# Zeta sum rules for spherical tops: limits and scaling

## Convention

For harmonic vibrations with orthonormal mass-weighted vectors $\mathbf l_{ni}$ (atom $n$, mode $i$), the Coriolis constants are

$$\zeta^\alpha_{ij}=\sum_n(\mathbf l_{ni}\times\mathbf l_{nj})_\alpha .$$

Each triplet's $y$ and $z$ components follow from its $x$ component by cyclic permutation of the axes. Then $\zeta^\alpha_{\beta\gamma}=\zeta\,\epsilon_{\alpha\beta\gamma}$, which fixes the sign of $\zeta$.

## Sum rules

For XY$_N$, put $w=1+Nm_Y/m_X$. With translation removed, $F_2$ of tetrahedral XY$_4$ and $F_{1u}$ of octahedral XY$_6$ each contain two triplets:

- **A, X against the rigid cage.** $A_x$ is $-\sqrt{1-1/w}\,\hat x$ on X and $\hat x/\sqrt{Nw}$ on each Y, so $\zeta_A=1$.
- **B, cage distortion.** For XY$_4$, with ligands along $(s_x,s_y,s_z)$, $s_\alpha=\pm1$, $s_xs_ys_z=1$, $B_x$ is $(0,s_z,s_y)/\sqrt8$. For XY$_6$, with ligands on the axes, $B_x$ is $2\hat x/\sqrt{12}$ on the axial pair at $\pm x$ and $-\hat x/\sqrt{12}$ on the four equatorial ligands. Both give $\zeta_B=-1/2$.

Cross terms vanish because the B displacements sum to zero. The upper mode, $\nu_3=A\cos\theta+B\sin\theta$, and its orthogonal partner $\nu_4$ therefore have

$$\zeta_{3,4}=\tfrac14\pm\tfrac34\cos2\theta,\qquad \boxed{\zeta_3+\zeta_4=\tfrac12}$$

whatever the masses and force constants.

In XY$_6$, $F_{2g}$ ($\nu_5$) and $F_{2u}$ ($\nu_6$) occur once each, so symmetry fixes their vectors. Their $x$ components are:

- $F_{2g}$: $\pm\hat z/2$ at $\pm y$, and $\pm\hat y/2$ at $\pm z$.
- $F_{2u}$: $\hat x/2$ at $\pm y$, and $-\hat x/2$ at $\pm z$.

Each ligand at $\pm z$ contributes $-1/4$ to $\zeta^z_{xy}$ and the others nothing, so $\zeta_5=\zeta_6=-1/2$.

## Dimensional analysis

Model XY$_6$ by six bonds of length $r$ and twelve right angles $\phi$, with $k,\kappa>0$:

$$V=\tfrac12k\sum(\Delta r)^2+\tfrac12\kappa kr^2\sum(\Delta\phi)^2 .$$

Displacing the centre, axial pair and equatorial ligands along $x$ by $u_X,u_a,u_e$ gives

$$V=k(u_a-u_X)^2+4\kappa k(u_e-u_X)^2 .$$

The length $r$ cancels. Frequencies scale as $\sqrt{k/m_Y}$, and the dimensionless $\zeta$ depends on just $w$ and $\kappa$. In the $(A,B)$ basis the Hessian, with eigenvalues $\omega^2$, is

$$H=\frac{k}{3m_Y}\begin{pmatrix}w(1+4\kappa)&\sqrt{2w}\,(1-2\kappa)\\ \sqrt{2w}\,(1-2\kappa)&2(1+\kappa)\end{pmatrix}.$$

Diagonalising gives

$$\zeta_3=\frac14+\frac{3D}{4\sqrt{D^2+8w(1-2\kappa)^2}},\qquad D=w(1+4\kappa)-2(1+\kappa).$$

## Limits

Expand to first order in $\kappa$, $1/\kappa$, $w-1$ or $1/w$, holding the other parameter fixed. Corrections to $\zeta_4$ are equal and opposite.

| Regime | Limit of $\zeta_3$ | Leading correction |
|---|---|---|
| Soft bend, $\kappa\to0$ | $\frac{w-1}{w+2}$ | $\frac{36w(w-1)}{(w+2)^3}\kappa$ |
| Stiff bend, $\kappa\to\infty$ | $\frac{4w-1}{4w+2}$ | $\frac{9w(w-1)}{(2w+1)^3\kappa}$ |
| Heavy centre, $w\to1$ | $0$ for $\kappa<\frac12$; $\frac12$ for $\kappa>\frac12$ | $\frac{(1+2\kappa)(w-1)}{3\lvert1-2\kappa\rvert}$ |
| Light centre, $w\to\infty$ | $1$ | $-\frac{3(1-2\kappa)^2}{(1+4\kappa)^2w}$ |

## Crossovers

- **Stiffness.** At $\kappa=1/2$, $H$ is diagonal and $\zeta_3$ reaches its maximum, 1, separating soft from stiff bending.
- **Mass.** For $\kappa<1/2$, $D$ vanishes at $w_*=2(1+\kappa)/(1+4\kappa)$. There $\zeta_3=\zeta_4=1/4$; above it, $\nu_3$ is mainly A.
- **Sign.** For $\kappa<1/2$, $\zeta_4$ turns negative where $D=\sqrt w\,(1-2\kappa)$, that is, at $w=w_*^2$.

## Numbers for SF₆

Take $m_X$ = 32 amu and $m_Y$ = 19 amu, so $w$ = 4.56. Assume the model parameters $k$ = 400 N/m and $\kappa$ = 0.1. The model's $F_{1u}$ modes then lie at 945 and 361 cm⁻¹, with $\zeta_3$ = 0.741 and $\zeta_4$ = -0.241.

The model lies beyond both $w_*$ = 1.57 and $w_*^2$ = 2.47. The soft-bend limit gives $\zeta_3$ = 0.543, or 0.750 with its correction; the corrected light-centre limit gives 0.785.

Raising the sulfur mass to 34 amu lowers $\zeta_3$ by 0.014 and raises $\zeta_4$ equally, leaving $\zeta_5$ and $\zeta_6$ unchanged.

The peak $\zeta_3=1$ at $\kappa=1/2$ is mirrored by a minimum $\zeta_4=-1/2$, as the sum rule requires, when both constants are plotted against $\kappa$ at the SF₆ mass ratio $w$ = 4.56. On either side of the peak, $\zeta_3$ falls towards its limits, 0.543 for a soft bend and 0.852 for a stiff one. Both exceed $1/2$, so for these masses $\zeta_4$ is negative whatever value of $\kappa$ is assumed.

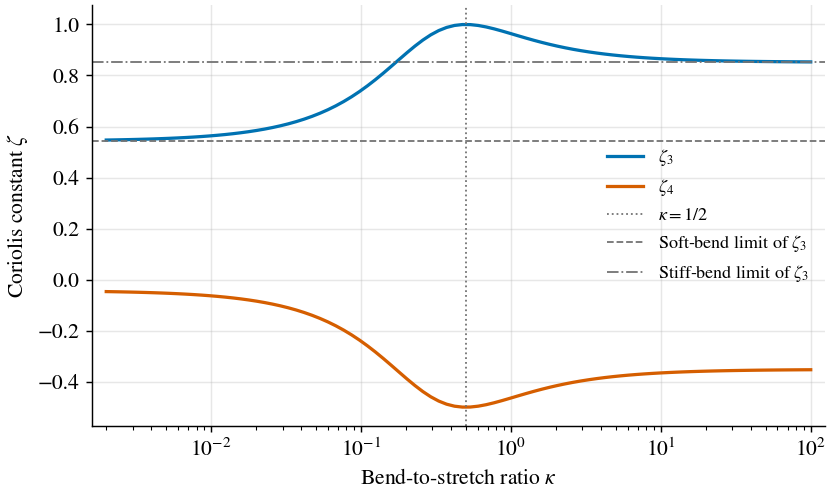

